**Question.** How do the 80 layer groups follow from the 17 plane groups if the two sides of the layer are treated as colours? Where does graphene fit?

**Answer.** Each layer-group operation is a pair $(w,s)$: a plane operation $w$ combined with $z\to sz$, with colour $s=+1$ (even) or $-1$ (odd). The $w$ form a plane group $G$. Groups related by an affine change of plane coordinates count as one type.

If the mirror $(1,-1)$ is present, each $w$ occurs with both signs: 17 grey groups. Otherwise $s=\chi(w)$ is a homomorphism. Trivial $\chi$ gives 17 one-sided groups. Nontrivial $\chi$ gives a black-white group, fixed by its kernel, an index-2 subgroup of $G$.

### A wrong attempt

> (A) Translations do not turn the layer over, so $\chi$ depends on the linear part of $w$ alone.

Inequivalent nontrivial point-group characters then number one each for p2, pm, pg, cm, p4, p3m1, p31m and p6; two each for p2mm, p2gg and c2mm; three each for p2mg, p4mm, p4gm and p6mm. That makes 26 black-white groups and the **wrong total 60**.

### The symptom

Model graphene as a flat honeycomb with basis $\mathbf a_1,\mathbf a_2$ at $120^\circ$ and atoms at $(x_1,x_2)=(1/3,2/3)$ and $(2/3,1/3)$. Buckle it to heights $z=u\sin\pi x_1$, $u\ne0$.

Translation by $\mathbf a_1$ reverses every height. Thus $(\mathbf a_1,-1)$, a glide in the layer plane, is a symmetry, while $(1,-1)$ is not. Under (A), a group with an odd translation must be grey, so this sheet is missing from the list.

The plot below shows the height $z/u=\sin\pi x_1$ of the buckled sheet over four cells of the flat honeycomb, with the atoms marked, and the same profile translated by $\mathbf a_1$. The translated profile is the mirror image of the original in the plane $z=0$, so the translation restores the sheet only when combined with $z\to -z$. The heights themselves repeat after $2\mathbf a_1$, which doubles the cell.

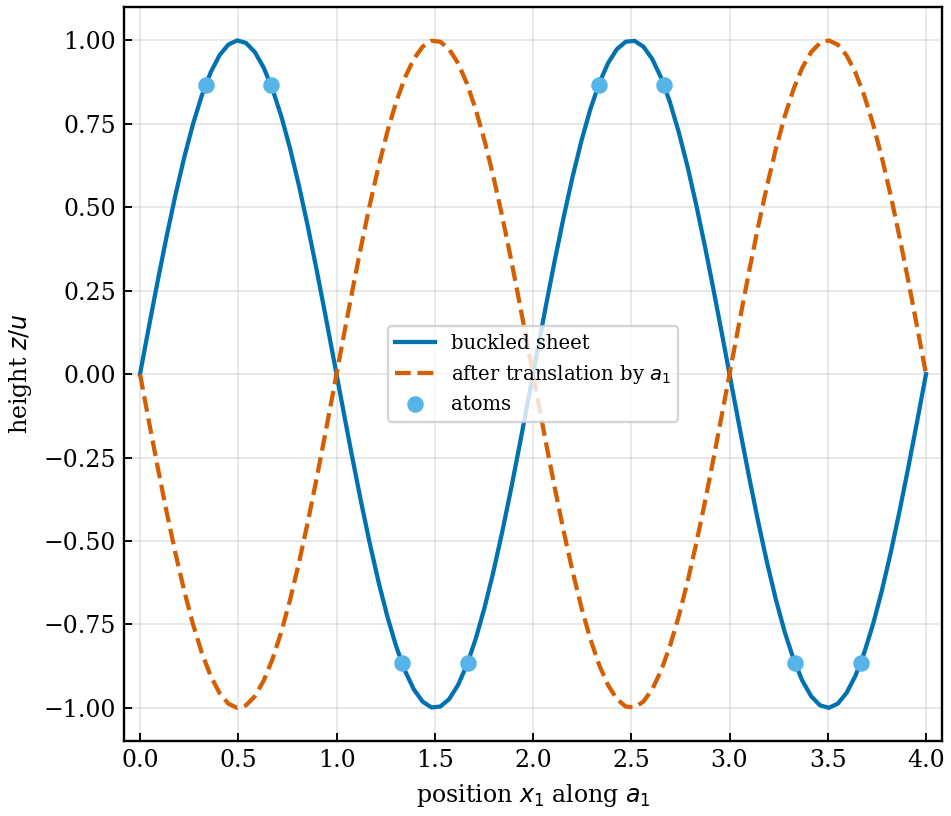

### The faulty line

Line (A) confuses translations of the layer with translations of its projection $G$. It keeps the *translationengleiche* kernels (same lattice) and drops the *klassengleiche* ones (same point group, doubled cell).

### The mended count

Assign signs to the generators of $G$, respecting its relations. Conjugate generators share a sign, and threefold rotations are even. A threefold rotation also forces $\chi(\mathbf a_1)=\chi(\mathbf a_2)=\chi(\mathbf a_1)\chi(\mathbf a_2)$, making all translations even.

Below, $\tau,m,g,r$ denote the signs of translations, mirrors, glides and rotations. Affine changes preserving $G$ permute the entries within braces. $N_t$ counts nontrivial classes with all translations even, and $N_k$ counts the rest.

| $G$ | Signs | Translations all even if | $N_t$ | $N_k$ |
|---|---|---|---|---|
| p1 | $\{\tau_1,\tau_2,\tau_1\tau_2\}$ | $\tau_1=\tau_2=1$ | 0 | 1 |
| p2 | $\{r_1,r_2,r_3,r_4\}$, product $1$ | all equal | 1 | 1 |
| pm | $\{m_1,m_2\}$, $\tau$ along mirrors | $m_1=m_2$, $\tau=1$ | 1 | 4 |
| pg | $\{g_1,g_2\}$ | $g_1=g_2$ | 1 | 1 |
| cm | $m,g$ | $m=g$ | 1 | 2 |
| p2mm | $m_1,\dots,m_4$ around a rectangle, up to cycling and reversal | $m_1=m_3$, $m_2=m_4$ | 2 | 3 |
| p2mg | $\{r_1,r_2\},m$ | $r_1=r_2$ | 3 | 2 |
| p2gg | $\{g_1,g_2\}$ | automatic | 2 | 0 |
| c2mm | $\{m_1,m_2\}$, $r$ off mirrors | $r=m_1m_2$ | 2 | 3 |
| p4 | fourfold $\{r_1,r_2\}$ | $r_1=r_2$ | 1 | 1 |
| p4mm | axial $\{m_1,m_2\}$, diagonal $m_3$ | $m_1=m_2$ | 3 | 2 |
| p4gm | fourfold $r$, $m$ | automatic | 3 | 0 |
| p3 | none | automatic | 0 | 0 |
| p3m1, p31m, p6 (each) | $m$; $m$; sixfold $r$ | automatic | 1 | 0 |
| p6mm | $m_1,m_2$ | automatic | 3 | 0 |
| Sum | | | 26 | 20 |

There are 46 black-white groups, and the total is **17 + 17 + 46 = 80**.

### The error for graphene

Flat graphene is grey p6mm, that is p6/mmm. Since p6mm has $N_k=0$, the attempt loses no group with this projection.

The error appears among the finite-index subgroups of p6/mmm. Their projections are the 14 plane groups without fourfold axes: the five hexagonal ones, c2mm, and its subgroups p2mm, p2mg, p2gg, cm, pm, pg, p2 and p1. Every colouring of these, grey included, lies inside p6/mmm.

The table therefore gives 64 subgroup types, whereas the attempt finds 47. It misses 17, or 26.6 %, including that of the buckled sheet.